Dear colleague,

The first calculation in this letter is wrong. It estimates the activity coefficient of n-hexane in toluene from two solubility parameters expressed in different units, and I mark its results with a subscript $\mathrm{w}$. Two checks expose it without any measurement, and a single conversion repairs it.

I represent the two liquids by a model with assumed, round parameters at $T_0=300$~K. Liquid 1 stands for toluene, with an assumed molar volume $V_1=110\ \mathrm{cm^3/mol}$ and an assumed enthalpy of vaporization $\Delta H_1=38$~kJ/mol. Liquid 2 stands for n-hexane, with the assumed values $V_2=130\ \mathrm{cm^3/mol}$ and $\Delta H_2=32$~kJ/mol. Every result below belongs to this model pair, and none is a datum of the real liquids.

The mole fractions are $x_i$, the molar volume of the mixture is $V_m=x_1V_1+x_2V_2$, and the volume fractions are $\phi_i=x_iV_i/V_m$. Activity coefficients $\gamma_i$ refer to the pure liquids, so that the activity is $x_i\gamma_i$ and $\gamma_i=1$ at $x_i=1$. The gas constant is $R$, and $1\ \mathrm{cal}=4.184$~J.

\section*{The wrong attempt}

The attempt starts from three correct formulas of the Hildebrand--Scatchard regular solution, which I derive further down. The solubility parameter is the square root of the cohesive energy density,
\begin{equation}
\delta_i=\left(\frac{\Delta H_i-RT_0}{V_i}\right)^{1/2}.
\label{eq:delta}
\end{equation}
The activity coefficient follows from
\begin{equation}
RT\ln\gamma_2=V_2\phi_1^2A,\qquad A=(\delta_1-\delta_2)^2,
\label{eq:gamma}
\end{equation}
and the mixture has a miscibility gap below the critical temperature
\begin{equation}
T_c=\frac{V_*A}{2R}.
\label{eq:tc}
\end{equation}
Here $V_*$ is an effective molar volume, equal to the common volume when $V_1=V_2$ and to $120.2\ \mathrm{cm^3/mol}$ for our pair.

Suppose that the record for liquid 1 is kept in joules and the record for liquid 2 in calories. The first gives a cohesive energy density of $322.8\ \mathrm{J/cm^3}$, whose square root has the numerical value 17.97. The second gives $54.25\ \mathrm{cal/cm^3}$, whose square root has the numerical value 7.37. Both numbers are copied into one column headed $\delta$, and the difference is read in $\mathrm{MPa^{1/2}}$:
\begin{equation}
A_{\mathrm w}=(17.97-7.37)^2\ \mathrm{MPa}=112.4\ \mathrm{MPa}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Since $1\ \mathrm{MPa}=1\ \mathrm{J/cm^3}$, multiplication by a molar volume in $\mathrm{cm^3/mol}$ gives joules per mole, and the remaining arithmetic looks dimensionally sound. At infinite dilution of liquid 2, where $\phi_1=1$, and at $T_0$, equation~\eqref{eq:gamma} yields the first two of the following results, and equation~\eqref{eq:tc} yields the third:
\begin{equation}
\ln\gamma_{2,\mathrm w}^\infty=5.86,\qquad
\gamma_{2,\mathrm w}^\infty=350,\qquad
T_{c,\mathrm w}=812\ \mathrm{K}
\qquad\text{(wrong)}.
\end{equation}
This critical temperature lies above $T_0$. The attempt therefore tells you, wrongly, that the model pair separates into two liquid layers over a range of compositions.

\section*{The symptom}

Apply the same procedure to liquid 2 mixed with more of liquid 2, taking one portion from a record in joules and the other from the record in calories. The two portions are the same substance, so the answer has to be $A=0$ and $\gamma_2=1$ at every composition. The procedure gives instead
\begin{equation}
A_{\mathrm{self}}=(15.07-7.37)^2\ \mathrm{MPa}=59.3\ \mathrm{MPa}
\qquad\text{(wrong)}.
\end{equation}
The activity coefficient of the liquid at infinite dilution in itself comes out as 22.0, and equation~\eqref{eq:tc} with $V_*=V_2$ gives a critical temperature of 464~K. That is above $T_0$: the procedure makes a pure liquid separate from itself. This contradiction is the symptom, and it does not depend on whether the model describes real toluene and n-hexane well.

A second check locates the fault. Invert equation~\eqref{eq:delta},
\begin{equation}
\Delta H_i=V_i\delta_i^2+RT_0,
\label{eq:back}
\end{equation}
and insert each entry of the column in the unit in which it was used. Liquid 1 returns 38~kJ/mol, the value we started from. Liquid 2 returns 9.55~kJ/mol in place of 32~kJ/mol. After $RT_0$ is subtracted from each of these last two values, the larger is 4.184 times the smaller. That ratio is the number of joules in a calorie, so the check identifies both the entry and its unit.

\section*{The faulty line}

The fault is in equation~\eqref{eq:wrong}. Each of its two numbers is correct in its own unit, but they are subtracted as though the units were the same. The two units have the same dimension, so a check of dimensions passes. Their sizes differ:
\begin{equation}
1\ (\mathrm{cal/cm^3})^{1/2}=k\ \mathrm{MPa^{1/2}},\qquad
k=(4.184)^{1/2}=2.045.
\label{eq:k}
\end{equation}
The factor for $\delta$ is $k$, and the factor for $\delta^2$ is $k^2$. Reading the calorie-based number as a value in $\mathrm{MPa^{1/2}}$ replaces $\delta_2$ by $\delta_2/k$, so the faulty line evaluates $(\delta_1-\delta_2/k)^2$.

\section*{The mended derivation}

The results hold under five premises.
\begin{enumerate}
\item Volumes are additive, and the molar volumes and cohesive energy densities are held at their values at $T_0$. Liquid phases alone compete for stability in the mixture.
\item The vapour is an ideal gas, the molar volume of the liquid is dropped beside that of the vapour, and the internal energy of a molecule is the same in both phases.
\item The cohesive energy is a sum over pairs, and mixing is random: the number of $i$--$j$ pairs per unit volume at a given separation is proportional to the product of the two number densities, with a coefficient independent of composition.
\item The entropy of mixing is that of an ideal solution.
\item The cross cohesive energy density is the geometric mean of those of the pure liquids.
\end{enumerate}

By the second premise, the work of expansion on vaporizing one mole is $RT_0$, and the energy needed to separate the molecules is $\Delta H_i-RT_0$. Division by $V_i$ gives the cohesive energy density $c_{ii}=\delta_i^2$, which is equation~\eqref{eq:delta}.

Now take amounts $n_1$ and $n_2$, with total volume $\mathcal V=n_1V_1+n_2V_2$. The number density of species $i$ is proportional to $\phi_i$. By the third premise the energy, measured from that of the separated molecules, is a quadratic form in the volume fractions:
\begin{equation}
U=-\mathcal V\left(c_{11}\phi_1^2+2c_{12}\phi_1\phi_2+c_{22}\phi_2^2\right).
\label{eq:U}
\end{equation}
The unmixed liquids have the energy $-\mathcal V(c_{11}\phi_1+c_{22}\phi_2)$. Subtracting this and using $\phi_i-\phi_i^2=\phi_1\phi_2$ gives
\begin{equation}
\Delta U_{\mathrm{mix}}=\mathcal V\phi_1\phi_2A,\qquad A=c_{11}+c_{22}-2c_{12}.
\label{eq:A}
\end{equation}
The fifth premise, $c_{12}=\delta_1\delta_2$, turns $A$ into the square $(\delta_1-\delta_2)^2$. Equation~\eqref{eq:A} adds three energy densities, so their numerical values must be expressed in one unit before they are combined.

With no excess volume and no excess entropy, the excess Gibbs energy equals the energy of mixing:
\begin{equation}
G^E=A\,\frac{n_1V_1\,n_2V_2}{n_1V_1+n_2V_2}.
\end{equation}
Differentiation at fixed temperature, pressure and $n_1$ gives
\begin{equation}
RT\ln\gamma_2=\frac{\partial G^E}{\partial n_2}
=AV_2\,\frac{(n_1V_1)^2}{(n_1V_1+n_2V_2)^2}=V_2\phi_1^2A,
\end{equation}
which is equation~\eqref{eq:gamma}. Because $A$ is a square, the model has $\gamma_2\ge1$.

For the stability of the mixture, write $x=x_2$. The molar Gibbs energy of mixing and its curvature are
\begin{equation}
g=RT\left[(1-x)\ln(1-x)+x\ln x\right]+AV_1V_2\,\frac{x(1-x)}{V_m},
\end{equation}
\begin{equation}
\frac{\partial^2g}{\partial x^2}=\frac{RT}{x(1-x)}-\frac{2AV_1^2V_2^2}{V_m^3}.
\end{equation}
The curvature is negative below the spinodal temperature
\begin{equation}
T_s(x)=\frac{2AV_1^2V_2^2}{R}\,\frac{x(1-x)}{V_m^3},
\end{equation}
whose maximum is $T_c$. Setting $dT_s/dx=0$ gives $(V_2-V_1)x^2-2V_2x+V_1=0$. The left side is positive at $x=0$ and negative at $x=1$, so one root lies between them:
\begin{equation}
x_c=\frac{V_1}{V_2+\left(V_1^2-V_1V_2+V_2^2\right)^{1/2}}.
\end{equation}
Inserting this root in $T_s$ gives equation~\eqref{eq:tc}, with
\begin{equation}
V_*=\frac{4V_1^2V_2^2\,x_c(1-x_c)}{V_m(x_c)^3}.
\end{equation}
For equal volumes $V$ these reduce to $x_c=1/2$, $V_*=V$ and $T_c=V(\delta_1-\delta_2)^2/(2R)$. For our pair $x_c=0.438$, a value that is independent of $A$ and so is untouched by the slip.

With both parameters in one unit, $\delta_1=17.97\ \mathrm{MPa^{1/2}}$ and $\delta_2=15.07\ \mathrm{MPa^{1/2}}$, the faulty line becomes
\begin{equation}
A=(17.97-15.07)^2\ \mathrm{MPa}=8.41\ \mathrm{MPa},
\end{equation}
and the correct results for the model are
\begin{equation}
\ln\gamma_2^\infty=0.439,\qquad
\gamma_2^\infty=1.55,\qquad
T_c=60.8\ \mathrm{K}.
\end{equation}
Since $T_c<T_0$, the function $g$ is convex at $T_0$, and the model liquids mix in all proportions. Working throughout in calories gives the same answer: the parameters are then 8.783 and 7.365 in $(\mathrm{cal/cm^3})^{1/2}$, the gas constant is $1.987\ \mathrm{cal/(mol\,K)}$, and $\ln\gamma_2^\infty=0.439$.

\section*{The size of the error}

The quantities $G^E$, $\ln\gamma_2$ and $T_c$ are proportional to $A$, so the slip multiplies each of them by the same factor,
\begin{equation}
\frac{A_{\mathrm w}}{A}
=\left[1+\left(1-\frac1k\right)\frac{\delta_2}{\delta_1-\delta_2}\right]^2=13.4.
\label{eq:ratio}
\end{equation}
This exceeds both $k$ and $k^2$, and it grows without bound as the two parameters approach each other. The activity coefficient carries the error in its exponent. At infinite dilution the excess chemical potential is too high by $V_2(A_{\mathrm w}-A)=13.5$~kJ/mol, and $\gamma_2^\infty$ is too large by a factor of 226.

The amplification comes from a cancellation, which appears when the square is expanded:
\begin{equation}
RT\ln\gamma_2^\infty=V_2\delta_1^2-2V_2\delta_1\delta_2+V_2\delta_2^2.
\label{eq:three}
\end{equation}
The first two terms are $\partial U/\partial n_2$ at $n_2=0$, from equation~\eqref{eq:U}, and give the energy of bringing the solute from the gas into the solvent. The first is what remains if the cross attraction is switched off, so it is the cost of opening room for the solute. This product of solute volume and solvent cohesive energy density is the cavity term of linear solvation relations. The second term is the attraction between solute and solvent, and the third is the cost of removing the solute from its own liquid.

In our model the three terms are 41.96, $-70.37$ and 29.51~kJ/mol, and their sum is 1.09~kJ/mol. The slip leaves the cavity term alone, divides the attraction by $k$ and divides the third term by $k^2$, which destroys the cancellation.

The same requirement of a common unit applies when $\delta_i^2$ is split into dispersion, polar and hydrogen-bond parts $\delta_{i,a}^2$. If the geometric mean is assumed for each part separately, then $c_{12}=\sum_a\delta_{1,a}\delta_{2,a}$, and equation~\eqref{eq:A} becomes
\begin{equation}
A=\sum_a(\delta_{1,a}-\delta_{2,a})^2.
\end{equation}
The square of the Hansen distance is defined as this sum with the dispersion term weighted by 4, a weight that is added to the premises above. Each difference in the sum is open to the slip of equation~\eqref{eq:wrong}.

There are three ways to read calorie-based numbers as values in $\mathrm{MPa^{1/2}}$ for our pair. The table compares them with the correct calculation, with $\gamma_2^\infty$ taken at $T_0$.

\begin{center}
\begin{tabular}{lcccc}
Entry left unconverted & $A$ (MPa) & Ratio to correct $A$ & $\gamma_2^\infty$ & $T_c$ (K)\\
\hline
none (correct) & 8.41 & 1 & 1.55 & 60.8\\
$\delta_2$ (the attempt, wrong) & 112 & 13.4 & 350 & 812\\
$\delta_1$ (wrong) & 39.5 & 4.69 & 7.82 & 285\\
both (wrong) & 2.01 & 0.239 & 1.11 & 14.5\\
\end{tabular}
\end{center}

The last two rows have $T_c<T_0$, so they agree with the correct calculation in predicting a single liquid phase, and a count of layers in your flask could not tell them from it. The last row also passes the test of mixing a liquid with itself, because both parameters are scaled alike and $A$ is merely divided by $k^2$. Equation~\eqref{eq:back} catches all three, since every unconverted entry returns an energy of vaporization too small by the factor $k^2$.

How close does each wrong reading come to making the mixture unstable at $T_0=300$~K? The figure shows the spinodal temperature $T_s(x)$ of the model pair for the four rows of the table, with each wrong curve labelled by the entry left unconverted. The curves are proportional to $A$, so all peak at $x_c=0.438$; only that of the attempt, with $\delta_2$ unconverted, rises above $T_0$, while the one with $\delta_1$ unconverted falls just short at 285~K, far above the correct maximum of 60.8~K.

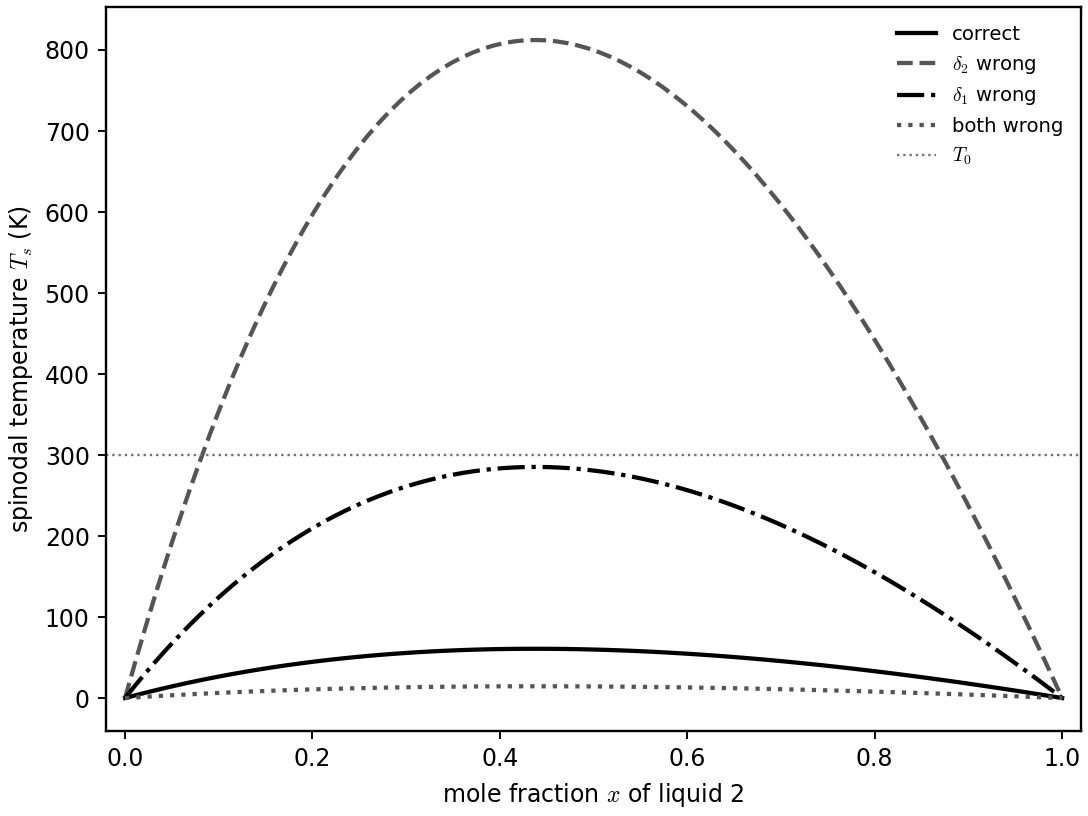

With best regards